High-frequency driving of a dissipative two-level system: Bessel-dressed tunnelling and photon-assisted rates

1. Premises and conventions

One electron, two localised states |L⟩ and |R⟩, σz = |L⟩⟨L| − |R⟩⟨R|, σx = |L⟩⟨R| + |R⟩⟨L|.

H(t) = (ħ/2)[ε(t)σz + Δσx],  ε(t) = ε₀ + A cos ωt,  Δ > 0, ω > 0.

ε₀, A, Δ and ω are angular frequencies. For ε > 0 the state |L⟩ lies ħε above |R⟩. The tunnelling matrix element is ħΔ/2. Put z = A/ω and

φ(t) = ∫₀ᵗ ε(s) ds = ε₀t + z sin ωt.

2. Dressed tunnelling elements

Remove the diagonal part with U₀(t) = exp(−iφ(t)σz/2). The interaction Hamiltonian H_I = U₀†(ħΔσx/2)U₀ has

⟨R|H_I|L⟩ = (ħΔ/2) e^(−iφ(t)),

and its conjugate as the other element. U₀ is diagonal, so populations are the same in both pictures.

Jacobi–Anger expansion: e^(−iz sin ωt) = Σₙ Jₙ(z) e^(−inωt), with n over all integers. Hence

⟨R|H_I|L⟩ = (ħ/2) Σₙ ΔJₙ(z) e^(−i(ε₀+nω)t).

Term n carries the element

Δₙ = Δ Jₙ(A/ω).

Label: n > 0 means n quanta taken from the drive in the step L → R; n < 0 means |n| quanta given to it.

Resonance: let ε₀ + nω = 0 for one integer n. Term n is then constant. The averaged Hamiltonian is H̄ = ħΔₙσx/2, which gives P_R(t) = sin²(Δₙt/2) from |L⟩.

Justification of the average:
• Let U_I and Ū be the evolutions under H_I and H̄, and V = (H_I − H̄)/ħ. Then d(Ū†U_I)/dt = −iŪ†VU_I.
• V has the zero-mean primitive W, with element
 ⟨R|W|L⟩ = (Δ/2) Σ_{m≠n} J_m(z) e^(−i(m−n)ωt)/[−i(m−n)ω].
• Cauchy–Schwarz with Σ J_m² = 1 and Σ_{m≠n} 1/(m−n)² = π²/3 gives ‖W‖ ≤ πΔ/(2√3 ω).
• Integrate by parts. The norms of H_I/ħ and H̄/ħ are at most Δ/2, so
 ‖U_I − Ū‖ ≤ ‖W‖max (2 + Δt) ≤ [πΔ/(2√3 ω)](2 + Δt).

At fixed Δt this vanishes as Δ/ω → 0. For ε₀ = 0 the surviving element is ΔJ₀(A/ω). At a zero of J₀ we have Ū = 1, so coherent tunnelling is destroyed in this limit. At finite Δ/ω the bound above limits what remains.

3. Incoherent rate with a general environment

Let the environment have Hamiltonian H_L when the electron is in |L⟩ and H_R when it is in |R⟩. Start from |L⟩⟨L| ⊗ ρ_L with [ρ_L, H_L] = 0. To second order in Δ,

P_R(t) = (Δ²/4) ∫₀ᵗdt₁ ∫₀ᵗdt₂ e^(−i[φ(t₁)−φ(t₂)]) C(t₁−t₂),

C(τ) = Tr[e^(iH_Rτ/ħ) e^(−iH_Lτ/ħ) ρ_L].

C depends on the time difference because ρ_L commutes with H_L. Cyclicity of the trace gives C(−τ) = C(τ)*. Differentiating both upper limits gives two conjugate terms:

dP_R/dt = (Δ²/2) Re ∫₀ᵗ dτ e^(−i[φ(t)−φ(t−τ)]) C(τ).

Premise: |C| is integrable on (0, ∞). Extending the upper limit to ∞ changes the slope by at most (Δ²/2)∫ₜ^∞|C|dτ, which tends to zero. The result is a periodic rate k(t). Without drive it is the static rate

k(ε₀) = (Δ²/2) Re ∫₀^∞ dτ e^(−iε₀τ) C(τ).

With drive, φ(t) − φ(t−τ) = ε₀τ + z[sin ωt − sin(ωt−ωτ)]. Expand both exponentials:

e^(−iz sin ωt) e^(iz sin(ωt−ωτ)) = Σₙ Σ_m JₙJ_m e^(−i(n−m)ωt) e^(−imωτ).

The average over one period 2π/ω keeps n = m, leaving Σₙ Jₙ² e^(−inωτ). Since Σ Jₙ² = 1 and |C| is integrable, sum and integral may be exchanged:

k̄(ε₀) = Σₙ Jₙ²(A/ω) k(ε₀ + nω).

Each channel is the static rate at a shifted bias. The channels add as probabilities, because the period average removes the cross terms.

4. White dephasing

Premise: the environment acts through decay of the coherence ρ_RL at rate Γ₂ and does nothing else. With P = p_L − p_R,

dP/dt = 2Δ Im ρ_RL,
dρ_RL/dt = [iε(t) − Γ₂]ρ_RL − i(Δ/2)P.

Start with ρ_RL(0) = 0, solve the second equation and insert:

dP/dt = −Δ² ∫₀ᵗ dτ cos[φ(t)−φ(t−τ)] e^(−Γ₂τ) P(t−τ).

No approximation has entered this equation. Two replacements turn it into a rate equation:
• P(t−τ) → P(t). Since |P| ≤ 1, the equation gives |dP/dt| ≤ Δ²/Γ₂. The error in the slope is therefore at most Δ²(Δ²/Γ₂)∫₀^∞ τe^(−Γ₂τ)dτ = Δ⁴/Γ₂³.
• Upper limit t → ∞. The error in the slope is at most (Δ²/Γ₂)e^(−Γ₂t), which integrates to at most Δ²/Γ₂² in P.

What remains is dP/dt = −2k(t)P, with k(t) of section 3 and C(τ) = e^(−Γ₂|τ|). The factor 2 appears because L → R and R → L have the same rate k(t). Over N whole periods of length T = 2π/ω, P is multiplied by exp(−2k̄NT), so the averaged rate governs the decay.

The static rate follows from ∫₀^∞ cos(ετ)e^(−Γ₂τ)dτ = Γ₂/(ε²+Γ₂²):

k(ε) = (Δ²/2) Γ₂/(ε² + Γ₂²).

Insert this in the sum of section 3:

k̄(ε₀) = (Δ²/2) Σₙ Jₙ²(A/ω) Γ₂/[(ε₀ + nω)² + Γ₂²].

Because J₋ₙ² = Jₙ², replacing n by −n gives the equivalent form

k̄(ε₀) = (Δ²/2) Σₙ Jₙ²(A/ω) Γ₂/[(ε₀ − nω)² + Γ₂²].

At ε₀ = 0 and J₀ = 0 the terms n ≠ 0 are positive or zero, and not all vanish since Σ Jₙ² = 1. The incoherent rate therefore stays finite where the dressed element ΔJ₀ vanishes.

5. Illustration: THz-driven GaAs/AlGaAs double quantum well

Treat the double well as the two-level model above, with one state per well. The mean positions of the two states are d = 25 nm apart along the growth direction. A uniform field of amplitude F inside the structure, along that direction, gives ħA = eFd. The photon energy is ħω = 8 meV, that is ω/2π = 1.93 × 10¹² Hz. Assumed model parameters: ħΔ = 0.01 meV and ħΓ₂ = 1 meV.

Field. The first zero of J₀ is at z = 2.4048. It is reached at

F = zħω/(ed) = 7.70 × 10⁵ V/m.

Rates at this field. The sums run over |n| ≤ 9; the omitted terms add less than a billionth of k(0).

Aligned wells, ε₀ = 0:
• without drive: k = Δ²/(2Γ₂) = 7.60 × 10⁷ s⁻¹
• with drive: k̄ = 7.51 × 10⁵ s⁻¹

Wells offset by one photon energy, ε₀ = ω:
• without drive: k = 1.17 × 10⁶ s⁻¹
• with drive: k̄ = 2.08 × 10⁷ s⁻¹

The same field lowers the rate of the aligned wells by a factor 101 and raises that of the offset wells by a factor 17.8. In the offset case the channel n = −1 is resonant: the electron goes from L to R and gives one quantum to the drive.

The static rate falls steadily from its maximum at zero bias, whereas the driven rate is low there and peaks where the offset equals one photon energy; between these two biases the curves cross. Both rates are plotted against the bias ħε₀ for ħω = 8 meV, ħΔ = 0.01 meV and ħΓ₂ = 1 meV, with the drive held at the first zero of J₀.

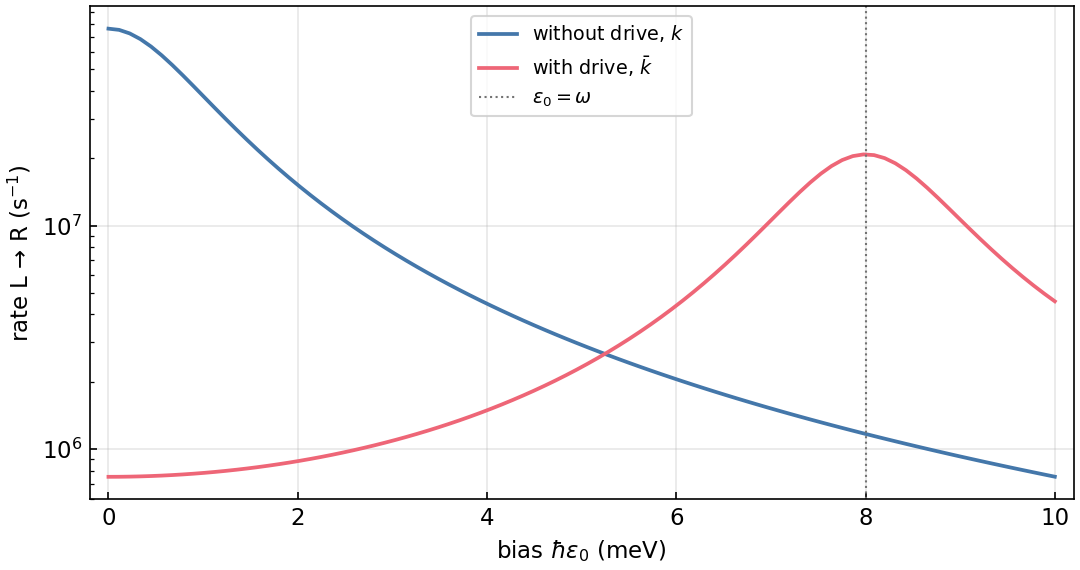

Check of the rate equation. The slope error Δ⁴/Γ₂³, divided by the averaged slope 2k̄ at P = 1, is at most 0.010 for the aligned, driven wells. The other three rates are larger, so their relative bounds are smaller. The four rates are those of the model with the assumed Δ and Γ₂.